Dear colleague,

The dipole–dipole interaction, however weak, changes the critical exponents of an isotropic ferromagnet. I derive the new exponents for you as an expansion in ε = 4 − d, where d is the dimension of space, and then find how close to the Curie temperature T_C the change sets in for a model of iron.

Premises

The order parameter φ(x) is proportional to the magnetisation M. It has n = d components, so that it can be contracted with a wave vector. The medium is infinite and isotropic, with no crystal anisotropy and no coupling to strain, and T ≥ T_C. I write φ(x) = ∫_q φ(q) exp(iq·x), where ∫_q means ∫d^dq/(2π)^d over |q| < Λ. Lengths are measured in units of 1/Λ, and repeated indices are summed.

For q ≠ 0 the magnetostatic equations ∇×H = 0 and ∇·(H + M) = 0 give H(q) = −q(q·M)/q². The field energy (μ₀/2)∫H² d^dx is therefore (μ₀/2)∫_q |q·M|²/q². Adding a term of this form to the Landau–Ginzburg functional, I take the statistical weight to be exp(−S), with

S = ½∫_q [(r + q²)δ_ab + g q_a q_b/q²] φ_a(q)φ_b(−q) + u∫(φ·φ)² d^dx.   (1)

Here r is linear in temperature, u > 0, and the dipolar coupling g is positive and initially small. I treat r and u as being of order ε and seek the leading correction to each exponent, so loop coefficients are evaluated at n = d = 4. Vertices with more fields or more gradients are irrelevant by power counting near d = 4 and are left out.

The propagator

The matrices Q_ab = q_a q_b/q² and P = 1 − Q project along and across q. They obey P² = P, Q² = Q and PQ = 0. The quadratic kernel of (1) is (r + q²)P + (r + g + q²)Q, so its inverse is

G(q) = P/(r + q²) + Q/(r + g + q²).   (2)

At r = 0 the d − 1 transverse modes diverge as q → 0, while the longitudinal mode stays below 1/g. For g → ∞ there remains the transverse propagator

G_ab(q) = (δ_ab − q_a q_b/q²)/(r + q²).   (3)

Why g grows

A renormalisation step integrates out the modes with 1/b < |q| < 1. It then restores the cutoff by setting q′ = bq and φ(q) = b^((d+2−η)/2) φ′(q′), with η chosen to keep the coefficient of q² in the transverse kernel equal to 1.

Let the edges of the shell be smooth. Every internal line is then a smooth function of its wave vector, because it vanishes near q = 0, the one point where Q is singular. The corrections to the kernel consequently have Taylor expansions in the external q. Since Q has none, its coefficient g receives no correction at any order in u. A term in q_a q_b without the denominator can arise at order u², but it is longitudinal and drops out with that mode as g → ∞.

What changes g is the rescaling, which gives b^(−d) from the measure and b^(d+2−η) from the two fields:

g′ = b^(y_g) g,   y_g = 2 − η.   (4)

Apply this at the Heisenberg fixed point, the one with g = 0. The reduced temperature t = (T − T_C)/T_C scales as t′ = b^(1/ν) t, which defines the correlation-length exponent ν. Let χ be the transverse correlation function at q → 0. The same rescaling of the fields gives χ(t, g) = b^(2−η) χ(b^(1/ν) t, b^(2−η) g). Choosing b = t^(−ν), we get

χ = t^(−γ) X(g/t^γ),   γ = ν(2 − η),   (5)

where X is a scaling function. The crossover exponent νy_g thus equals the Heisenberg susceptibility exponent γ. The shift of T_C that (5) allows is proportional to g^(1/γ), so the same form holds when t is measured from the shifted T_C. For any g > 0 the argument of X becomes large as t → 0, and we must follow the flow away from the Heisenberg point.

The one-loop flow

Replace φ by φ + ψ, where ψ contains the shell modes and the slow field φ is treated as uniform. The term linear in ψ then vanishes on integration over space. The part of the interaction quadratic in ψ is

2uφ²ψ² + 4u(φ·ψ)² = ½(4uφ²) ψ·Vψ,   V = 1 + 2ffᵀ,

with f the unit vector along φ. For this uniform background I use a thin sharp shell with ln b = dℓ. Its measure is K dℓ, where K = 2π²/(2π)⁴ = 1/(8π²) and 2π² is the area of the unit sphere in four dimensions. On the shell, (2) reads

G = (1 − λQ)/(1 + r),   λ = g/(1 + r + g).

The Gaussian integral over ψ adds to S, per unit volume,

½K dℓ ⟨Tr ln(1 + 4uφ²GV)⟩ = K dℓ [2Auφ²/(1 + r) − 4Bu²φ⁴/(1 + r)² + …].   (6)

The brackets average over the direction of q, and

A = ⟨Tr[(1 − λQ)V]⟩,   B = ⟨Tr[(1 − λQ)V(1 − λQ)V]⟩.

For a unit vector e in four dimensions, isotropy and e·e = 1 fix the averages

⟨e_i e_j⟩ = δ_ij/4,   ⟨e_i e_j e_k e_l⟩ = (δ_ij δ_kl + δ_ik δ_jl + δ_il δ_jk)/24.   (7)

The cosine c of the angle between q and f therefore has ⟨c²⟩ = 1/4 and ⟨c⁴⟩ = 1/8. Since V² = 1 + 8ffᵀ, the traces we need are Tr V = 6, Tr V² = 12, Tr QV = 1 + 2c², Tr QV² = 1 + 8c² and Tr QVQV = (1 + 2c²)². Hence

A = 6 − λ⟨1 + 2c²⟩ = 6 − 3λ/2,

B = 12 − 2λ⟨1 + 8c²⟩ + λ²⟨(1 + 2c²)²⟩ = 12 − 6λ + 5λ²/2.

The φ² term of (6) corrects r/2, and the φ⁴ term corrects u. The one-loop correction to the kernel does not depend on the external wave vector, so η is of order u². To the present order the rescaling thus multiplies r by b² and u by b^ε. With w = 4Ku,

dr/dℓ = 2r + Aw/(1 + r),

dw/dℓ = εw − Bw²/(1 + r)².   (8)

The two fixed points

By (4), g is stationary at 0 and at ∞, that is, at λ = 0 and λ = 1. In either case (8) has the interacting fixed point

w* = ε/B,   r* = −Aε/(2B),

to first order in ε. When (8) is linearised there, the derivative of dw/dℓ with respect to r is of order ε². The matrix is therefore triangular to first order, and its eigenvalues are the diagonal entries:

1/ν = 2 − Aw* = 2 − Aε/B,   y_w = ε − 2Bw* = −ε.

The relation γ = ν(2 − η) follows at both points from the argument that gave (5), and it yields γ = 1 + Aε/(2B).

At the Heisenberg point (subscript H), A = 6 and B = 12, so

1/ν_H = 2 − ε/2,   γ_H = 1 + ε/4.   (9)

At the dipolar point (subscript D), A = 9/2 and B = 17/2, so w* = 2ε/17, r* = −9ε/34 and

1/ν_D = 2 − 9ε/17,   γ_D = 1 + 9ε/34.   (10)

Any g > 0 drives λ to 1. On the way B falls monotonically from 12 to 17/2, so w stays positive and of order ε. Near the dipolar point, deviations of w decay as b^(−ε) and 1/g decays as b^(−(2−η)). For ε > 0 the flow at T_C therefore ends at the dipolar point.

The exponent η

At the critical fixed point the inverse transverse correlation function is proportional to q^(2−η) = q²[1 + η ln(1/q) + …]. We can read off η from the logarithm at order u², evaluated in d = 4 with massless lines, since the q-independent corrections cancel against r at T_C. The diagram that depends on q joins two vertices by three lines, and I evaluate it in position space.

The Fourier transform of 1/q² is 1/(4π²x²). That of 1/q⁴ is −(ln x)/(8π²) up to a constant, because −∇² applied to it returns 1/(4π²x²). A factor q_a q_b becomes −∂_a∂_b, and ∂_a∂_b ln x = (δ_ab − 2s_a s_b)/x², with s the unit vector along x. So (3) at r = 0 becomes

G(x) = KN/x²,   N = 1 + 2ssᵀ.   (11)

The part of the interaction with one external field φ and three internal fields ψ is 4uφ_aψ_aψ². Its second cumulant adds −½(4u)² φ_a φ_b ⟨ψ_aψ² ψ_bψ²⟩ to S, integrated over the positions of both vertices, where the brackets now denote the Gaussian average. There are six ways to join the three lines. Two connect a directly to b and give G_ab Tr G² each. The other four give (G³)_ab each. The kernel thus gains

Σ(x) = −32u²[G Tr G² + 2G³].

From Tr N² = 12 and N³ = 1 + 26ssᵀ we find

Σ_ab(x) = −32u²K³(14δ_ab + 76s_a s_b)/x⁶.   (12)

In the Fourier transform of (12), the logarithm comes from the term −½(q·x)² of the exponential, over the range 1 ≪ x ≪ 1/q. Project on a unit polarisation vector p perpendicular to q. By (7), the average over the direction s is

C = ⟨[(s·q)²/q²][14 + 76(s·p)²]⟩ = 14/4 + 76/24 = 20/3.

The radial integral is 2π²∫dx/x = 2π² ln(1/q). Using 16u²K² = w² and 2π²K = 1/4, the transverse kernel gains

16u²K³ · 2π² C q² ln(1/q) = (Cw²/4) q² ln(1/q).

Therefore η = Cw*²/4, and at the dipolar point

η_D = (5/3)(2ε/17)² = 20ε²/867.   (13)

At the Heisenberg point N is twice the unit matrix. The bracket in (12) is then 48δ_ab, so C = 12 and η_H = 3(ε/12)² = ε²/48.

A model of iron

Define the dipolar wave vector q_D as the scale 1/b at which (4) has brought g to 1, so that q_D = g^(1/(2−η_H)). With η neglected, q_D² = g. In the Heisenberg regime the correlation length is ξ = ξ₀t^(−ν_H), so (q_Dξ)^(2−η_H) is proportional to the argument of X in (5). I define the crossover by q_Dξ = 1, which gives

t_× = (q_Dξ₀)^(1/ν_H).   (14)

Take T_C = 1043 K, the compiled value for bcc iron (Arale Brännvall 2024). I assume q_D = 0.045 Å⁻¹ and ξ₀ = 1 Å as parameters of the model, and I set ε = 1 in each series, truncated as written above. The numbers that follow belong to this model and this truncation.

With 1/ν_H = 1.50, the crossover occurs when ξ reaches 22.2 Å. By (14) this is at t_× = 0.00955, or 9.96 K above T_C. As you cool through that region towards T_C, 1/ν goes over to 1.47, γ goes from 1.250 to 1.265, and η goes from 0.0208 to 0.0231.

You can also compare the two polarisations directly. In the quadratic approximation (2), at r = 0, the ratio of the longitudinal fluctuations to those of one transverse mode is q²/(q² + q_D²). At q = 0.02 Å⁻¹ the model gives you a ratio of 0.165, where the Heisenberg magnet with g = 0 gives 1.

On what scales do the two polarisations part company? The plot shows the transverse and longitudinal parts of (2) against q, at r = 0 and with q_D = 0.045 Å⁻¹. For q ≫ q_D you see them merge, as in the Heisenberg magnet, while for q ≪ q_D the longitudinal part levels off at 1/q_D² and only the transverse part keeps growing, which leaves the propagator (3) of the dipolar fixed point.

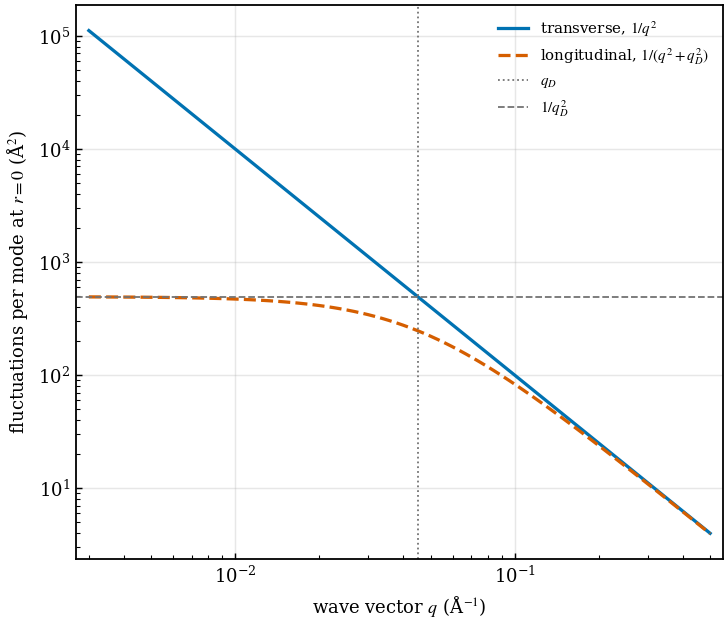

